# Valley interference in the contact hyperfine couplings of a donor

## The coupling and the premises

**Student:** The envelope of a donor electron falls off smoothly with distance. Why shouldn't the hyperfine couplings of the $^{73}$Ge nuclei around an arsenic donor in germanium fall off smoothly too?

**Lecturer:** Because a nucleus couples to the full wave function at its site. That function is a sum over conduction-band valleys, with signs that change from site to site, and we are going to derive those signs.

Start from the Fermi contact interaction, the isotropic part of the hyperfine coupling, for a nonrelativistic electron in an orbital $\psi$ and a point nucleus at $\mathbf R$. Measure the spins $\mathbf S$ and $\mathbf I$ in units of $\hbar$, and write the magnetic moments as $-g\mu_B\mathbf S$ and $g_n\mu_N\mathbf I$, with $g>0$. To first order, in SI units,

$$H_{\rm c}=A(\mathbf R)\,\mathbf S\cdot\mathbf I,\qquad A(\mathbf R)=\frac{2\mu_0}{3}\,g\mu_B\,g_n\mu_N\,|\psi(\mathbf R)|^2 .\tag{1}$$

So we need the density at a lattice site.

**Student:** And what are you assuming in order to get it?

**Lecturer:** Four premises define the model.

1. The host is a diamond lattice with cubic constant $a$. The donor replaces the atom at the origin, keeps the tetrahedral symmetry $T_d$ of that site, and binds one electron. Spin–orbit coupling is left out.
2. The conduction band has four equivalent minima at the L points, each nondegenerate apart from spin, with mass $m_l$ along the valley axis and $m_t<m_l$ across it. Their Bloch functions $\phi_j$ do not vanish at the nuclei.
3. Each valley supplies one bound state $F_j\phi_j$. The envelope $F_j$ is the lowest state of the effective-mass equation in a screened Coulomb potential. In normalisation and overlap integrals it is treated as constant over a cubic cell.
4. The remaining, short-range part of the donor potential acts to first order within these four states. It mixes them without changing the envelopes or the Bloch functions. Its matrix element between different valleys is negative, in the phase convention that I fix below.

## Lattice and valleys

**Lecturer:** Introduce four vectors,

$$\mathbf n_1=(1,1,1),\quad \mathbf n_2=(1,-1,-1),\quad \mathbf n_3=(-1,1,-1),\quad \mathbf n_4=(-1,-1,1).$$

The product $\mathbf n_i\cdot\mathbf n_j$ is $3$ for $i=j$ and $-1$ otherwise. The four bonds from the donor and the four valley wave vectors are

$$\mathbf d_j=\frac a4\,\mathbf n_j,\qquad \mathbf k_j=\frac\pi a\,\mathbf n_j .$$

Write a site as $\mathbf R=(a/4)\,\mathbf q$. Sublattice $\alpha$ is the face-centred cubic lattice that contains the donor: the components of $\mathbf q$ are even and their sum is divisible by 4. Sublattice $\beta$ is $\alpha$ shifted by any one of the $\mathbf d_j$.

**Student:** A cube has eight corners. You have dropped the valleys at $-\mathbf k_j$.

**Lecturer:** They are the same valleys. For a primitive translation such as $\mathbf T=(a/2)(0,1,1)$, the product $\mathbf k_j\cdot\mathbf T$ is $0$ or $\pm\pi$. Hence

$$e^{i\mathbf k_j\cdot\mathbf T}=e^{-i\mathbf k_j\cdot\mathbf T}=\pm1\tag{2}$$

for each lattice translation, and $\mathbf k_j$ and $-\mathbf k_j$ label one Bloch state. The four that I kept are distinct. For example, $(\mathbf k_1-\mathbf k_2)\cdot(a/2)(1,1,0)=\pi$, so $\phi_2^*\phi_1$ changes sign under that translation. Its integral over a cubic cell therefore vanishes, and by premise 3 the states $F_j\phi_j$ are orthogonal.

Now for the conventions. Each $F_j$ is real and positive, with $\int F_j^2\,d^3r=1$. Each $|\phi_j|^2$ has cell average 1. The phases are fixed by

$$\phi_j(0)=\sqrt\eta>0 .$$

Thus $\eta$ is the Bloch density at a nucleus divided by its cell average. The operations of $T_d$ connect the valleys and leave the origin fixed, so all four valleys share one $\eta$ and one value $F_j(0)=F(0)$.

## Which combination is lowest

**Student:** Four degenerate states can be combined in any way. Why should the electron choose a combination with definite relative phases?

**Lecturer:** The short-range potential chooses it. The operations of $T_d$ produce all permutations of the four $\mathbf n_j$. An operation that takes valley $i$ to valley $j$ takes $\phi_i$ to $\phi_j$ times a phase, by nondegeneracy. That phase is 1, because both functions equal $\sqrt\eta$ at the fixed origin.

The Hamiltonian matrix in the four states is therefore unchanged by any permutation. It has one diagonal value $E_d$ and one off-diagonal value, which is real because the matrix is both symmetric and Hermitian. Call it $-\Delta$. Premise 4 says $\Delta>0$; an attractive point potential $-V_0\delta(\mathbf r)$, for instance, gives $\Delta=V_0\eta F(0)^2$. For a state

$$\psi(\mathbf r)=\sum_{j=1}^4c_jF_j(\mathbf r)\phi_j(\mathbf r),\qquad \sum_j|c_j|^2=1,$$

the eigenvalue equation reads

$$(E_d+\Delta)\,c_i-\Delta\sum_jc_j=E\,c_i .$$

One solution is $c_j=1/2$ for all $j$, with $E=E_d-3\Delta$. It is invariant under the group, so its symmetry is $A_1$. The other three have $\sum_jc_j=0$ and $E=E_d+\Delta$. Their coefficients can be taken as the $x$, $y$ or $z$ components of $\mathbf n_j/2$, so they transform like the coordinates and form a $T_2$ triplet. The singlet lies $4\Delta$ below the triplet.

At the donor, $\psi(0)=\sqrt\eta\,F(0)\sum_jc_j$, which gives

$$|\psi_{A_1}(0)|^2=4\eta F(0)^2,\qquad \psi_{T_2}(0)=0 .\tag{3}$$

The singlet has four times the density of a single valley there, and the triplet has no contact coupling to the donor nucleus.

**Student:** You used the host's Bloch functions at the very site where the host atom has been replaced.

**Lecturer:** The value $4\eta F(0)^2$ does rest on premise 4. The zero follows from symmetry alone. Each operation of $T_d$ leaves the origin in place, so a function and its average over the group have the same value there. That average is the projection onto $A_1$, and it vanishes for a function belonging to any other irreducible representation.

## The signs at the host nuclei

**Lecturer:** A site of sublattice $\alpha$ is reached from the origin by a lattice translation. Bloch's theorem gives

$$\phi_j(\mathbf R)=\sqrt\eta\;e^{i\mathbf k_j\cdot\mathbf R},$$

and by (2) the exponential is $\pm1$.

**Student:** That covers half of the nuclei. No lattice translation takes you to sublattice $\beta$, so Bloch's theorem cannot give you the phases there.

**Lecturer:** We need one more symmetry of the host: inversion through the midpoint of bond $j$, that is, $\mathbf r\to\mathbf d_j-\mathbf r$. It turns $\mathbf k_j$ into $-\mathbf k_j$, which is the same valley. The state is nondegenerate and two inversions give the identity, so

$$\phi_j(\mathbf d_j-\mathbf r)=p\,\phi_j(\mathbf r),\qquad p=\pm1 .$$

The operations of $T_d$ permute bonds and valleys together, so $p$ is the same for all $j$. Setting $\mathbf r=0$ gives $\phi_j(\mathbf d_j)=p\sqrt\eta$.

For any site of $\beta$, the vector $\mathbf R-\mathbf d_j$ is a lattice translation. Since $\mathbf k_j\cdot\mathbf d_j=3\pi/4$ for each $j$, Bloch's theorem now gives

$$\phi_j(\mathbf R)=p\sqrt\eta\;e^{i(\mathbf k_j\cdot\mathbf R-3\pi/4)},$$

and this exponential is again $\pm1$. Both sublattices are covered by the signs

$$s_j(\mathbf R)=\cos\!\Big(\frac\pi4\,\mathbf n_j\cdot\mathbf q-\theta\Big),\qquad \theta=\begin{cases}0&\text{on }\alpha,\\ 3\pi/4&\text{on }\beta.\end{cases}\tag{4}$$

**Student:** But none of your premises tells you $p$.

**Lecturer:** It multiplies all four terms of $\psi(\mathbf R)$, so it drops out of the density. With $c_j=1/2$ we obtain, at any lattice site,

$$\boxed{\;|\psi_{A_1}(\mathbf R)|^2=\frac\eta4\Big[\sum_{j=1}^4s_j(\mathbf R)\,F_j(\mathbf R)\Big]^2\;}\tag{5}$$

This is the Kohn–Luttinger interference formula for four L valleys, valid under premises 1 to 4. The cross terms in the square are the interference. At the origin all signs are positive, and we recover (3).

## Six valleys compared with four

**Student:** I expected a sum of cosines of $\mathbf k\cdot\mathbf R$, with no phase shift. Where have they gone?

**Lecturer:** Such cosines arise when $\mathbf k$ and $-\mathbf k$ are different valleys. Take a band with six minima at $\pm k_0$ along the cube axes, inside the zone, and suppose that the periodic part of each Bloch function equals $\sqrt\eta$ at the sites. Opposite valleys share an envelope, and the $A_1$ coefficients are $1/\sqrt6$. At $\mathbf R=(X,Y,Z)$ the pair along $x$ contributes $2\sqrt{\eta/6}\,F_x\cos k_0X$, and likewise for the other pairs. Squaring the sum gives

$$|\psi(\mathbf R)|^2=\frac23\,\eta\,\big[F_x\cos k_0X+F_y\cos k_0Y+F_z\cos k_0Z\big]^2 .$$

At the donor this is $6\eta F(0)^2$. The other five combinations, of symmetry $E$ and $T_2$, vanish there by the group-average argument.

**Student:** And if I simply put $\cos(\mathbf k_j\cdot\mathbf R)$ in place of $s_j$ in (5)?

**Lecturer:** On $\alpha$ you would be right. On $\beta$ we have $\mathbf k_j\cdot\mathbf R=3\pi/4+\pi\nu$ with an integer $\nu$, so your cosine equals $-s_j/\sqrt2$. You would get half the correct coupling at each of those nuclei.

## Three classes of sites

**Student:** Do I have to work out the signs afresh for every nucleus?

**Lecturer:** Eight sites suffice. A translation by $a$ along a cube axis changes each $\mathbf k_j\cdot\mathbf R$ by $\pm\pi$. That reverses all four signs and leaves the square unaffected. Any site is equivalent, by such translations, to one of these:

| Sublattice | $\mathbf q$ | $s_1\,s_2\,s_3\,s_4$ |
|---|---|---|
| $\alpha$ | $(0,0,0)$ | $+\,+\,+\,+$ |
| $\alpha$ | $(0,2,2)$ | $-\,-\,+\,+$ |
| $\alpha$ | $(2,0,2)$ | $-\,+\,-\,+$ |
| $\alpha$ | $(2,2,0)$ | $-\,+\,+\,-$ |
| $\beta$ | $(1,1,1)$ | $+\,-\,-\,-$ |
| $\beta$ | $(1,-1,-1)$ | $-\,+\,-\,-$ |
| $\beta$ | $(-1,1,-1)$ | $-\,-\,+\,-$ |
| $\beta$ | $(-1,-1,1)$ | $-\,-\,-\,+$ |

Suppose for a moment that the four envelopes have a common value $F$. On one eighth of the sites the signs agree, and the density is $4\eta F^2$. On three eighths they split two against two, and the density is zero. On the remaining half they split three against one, and the density is $\eta F^2$.

**Student:** A factor of four on some sites looks as if you had created spin density.

**Lecturer:** It has been moved from other sites. For $i\ne j$ the product $s_is_j$ is positive in four rows of the table and negative in the other four. With the envelopes held constant over a cubic cell, the cross terms cancel in the average over its eight sites:

$$\overline{|\psi|^2}=\frac\eta4\sum_jF_j^2 .\tag{6}$$

This is the density of an equal, incoherent mixture of the four valleys.

**Student:** Then three eighths of the nuclei have no contact coupling at all?

**Lecturer:** That needed equal envelopes. Since $m_l\ne m_t$, each envelope is anisotropic about its own axis. At $\mathbf q=(2,2,0)$ the projections $\mathbf n_j\cdot\mathbf q$ are $4,0,0,-4$. The envelopes are axially symmetric and even, so $F_1=F_4$ and $F_2=F_3$, and (5) becomes

$$|\psi|^2=\eta\,(F_2-F_1)^2 .\tag{7}$$

The coupling at that site measures the anisotropy of the envelope.

## The envelope

**Student:** So you still owe me $F_j$.

**Lecturer:** Let $z$ run along $\mathbf n_j$, and let $\rho$ be the distance from that axis. With a static dielectric constant $\epsilon$, the effective-mass Hamiltonian is

$$H_j=-\frac{\hbar^2}{2m_t}\nabla_\perp^2-\frac{\hbar^2}{2m_l}\frac{\partial^2}{\partial z^2}-\frac{e^2}{4\pi\epsilon\epsilon_0r}.$$

As a fifth premise, I represent its lowest state by the normalised trial function

$$F_j=\frac{1}{\sqrt{\pi a_t^2a_l}}\exp\!\left(-\sqrt{\frac{\rho^2}{a_t^2}+\frac{z^2}{a_l^2}}\right),$$

with the radii $a_t$ and $a_l=\lambda a_t$ chosen to minimise the energy, and $0<\lambda<1$.

Divide the transverse coordinates by $a_t$ and the axial one by $a_l$. The function becomes $e^{-r'}/\sqrt\pi$, for which each second derivative has expectation value $-1/3$ and $\langle1/r'\rangle=1$. The kinetic energy is therefore

$$\frac{\hbar^2}{3m_ta_t^2}+\frac{\hbar^2}{6m_la_l^2}.$$

If $u$ is the cosine of the polar angle in the scaled coordinates, then $r=a_tr'\sqrt{1-(1-\lambda^2)u^2}$. Hence $\langle1/r\rangle=U/a_t$, with

$$U=\int_0^1\frac{du}{\sqrt{1-(1-\lambda^2)u^2}}=\frac{\arccos\lambda}{\sqrt{1-\lambda^2}} .$$

Define $a_*=4\pi\epsilon\epsilon_0\hbar^2/(m_te^2)$, $E_*=\hbar^2/(m_ta_*^2)$ and $\xi=a_t/a_*$. The energy is

$$\frac{\langle H_j\rangle}{E_*}=\frac{\kappa}{\xi^2}-\frac U\xi,\qquad \kappa=\frac16\Big(2+\frac{m_t}{m_l\lambda^2}\Big).$$

Its derivative with respect to $\xi$ vanishes at $\xi=2\kappa/U$, where

$$\langle H_j\rangle=-\frac{U^2}{4\kappa}\,E_* .\tag{8}$$

Minimising (8) numerically over $\lambda$ fixes both radii.

At a lattice site, $z=(a/4)\,\mathbf n_j\cdot\mathbf q/\sqrt3$ and $\rho^2=R^2-z^2$. The ratio $f_j=F_j(\mathbf R)/F(0)$ is then

$$f_j=\exp\!\left[-\frac{a}{4a_t}\sqrt{q^2+\frac{\lambda^{-2}-1}{3}\,(\mathbf n_j\cdot\mathbf q)^2}\right].$$

Inserting (5) into (1), with $F(0)^2=1/(\pi a_t^2a_l)$, gives the coupling of a host nucleus:

$$A(\mathbf R)=A_0\Big[\frac14\sum_js_jf_j\Big]^2,\qquad A_0=\frac{2\mu_0}{3}\,g\mu_B\,g_n\mu_N\,\frac{4\eta}{\pi a_t^2a_l}.\tag{9}$$

The incoherent density (6) would give $A_{\rm inc}=A_0\sum_j(f_j/4)^2$ instead.

## Numbers for $^{73}$Ge around As

**Student:** Then show me that the cross terms outweigh the decay of the envelope.

**Lecturer:** For germanium take $\epsilon$ = 16.2, a compiled room-temperature value (Ioffe Institute). The other inputs are assumed parameters of the model: $a$ = 0.57 nm, transverse and longitudinal masses of 0.08 and 1.6 electron masses, $\eta$ = 1500, $g$ = 2, and $g_n$ = −0.2 for the $^{73}$Ge nucleus. The results are therefore those of the model.

The minimum of (8) lies at $\lambda$ = 0.351, with a single-valley binding energy of 8.67 meV. The radii are $a_t$ = 6.64 nm and $a_l$ = 2.33 nm. By (3), the singlet density at the donor is 18.6 nm$^{-3}$. The scale in (9) is $A_0/h$ = −441 kHz, negative because $g_n$ is negative. A $^{73}$Ge nucleus on one of the following sites has the coupling shown.

| $\mathbf q$ | $R$ (nm) | $\mathbf n_j\cdot\mathbf q$ | $s_1\,s_2\,s_3\,s_4$ | $A/h$ (kHz) | $A_{\rm inc}/h$ (kHz) |
|---|---|---|---|---|---|
| $(1,1,1)$ | 0.247 | $3,-1,-1,-1$ | $+\,-\,-\,-$ | −105 | −97.1 |
| $(2,2,0)$ | 0.403 | $4,0,0,-4$ | $-\,+\,+\,-$ | −0.65 | −90.0 |
| $(-3,1,1)$ | 0.473 | $-1,-5,3,3$ | $-\,+\,+\,+$ | −77.8 | −85.9 |
| $(4,0,0)$ | 0.570 | $4,4,-4,-4$ | $-\,-\,-\,-$ | −321 | −80.4 |
| $(3,3,1)$ | 0.621 | $7,-1,-1,-5$ | $-\,-\,-\,+$ | −85.6 | −80.7 |
| $(4,2,2)$ | 0.698 | $8,0,-4,-4$ | $+\,+\,-\,-$ | −0.037 | −77.2 |

**Student:** In the last column the nearest neighbour has the strongest coupling, as I expected at the start. But with the cross terms, the strongest coupling in the table is in the fourth row.

**Lecturer:** At $(4,0,0)$ the four envelopes are equal and the signs agree, so the coupling is four times the incoherent value. It is 3.05 times the coupling of the nearest neighbour, although the site is 2.31 times as far from the donor. The site $(2,2,0)$ lies between the two in distance, but its signs cancel in pairs, and the anisotropy term (7) leaves it with 0.61 percent of the nearest neighbour's coupling.

The magnitude $|A|/h$ of the coupling is plotted against $R$ for the six sites of the table, with and without the cross terms, together with the curves $|A_0|f^2/h$ and $|A_0|f^2/4h$ along a cube axis, where the four $f_j$ have a common value $f$. The incoherent values all stay close to the lower curve and fall off slowly. Interference sorts the same sites into three classes: on the upper curve where the signs agree, near the lower curve where they split three against one, and almost at zero where they split two against two.

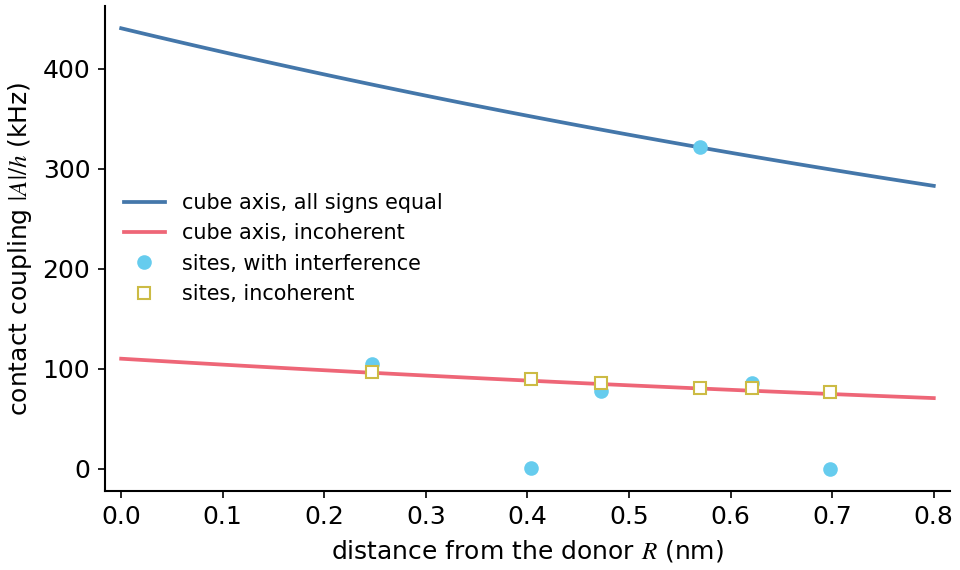

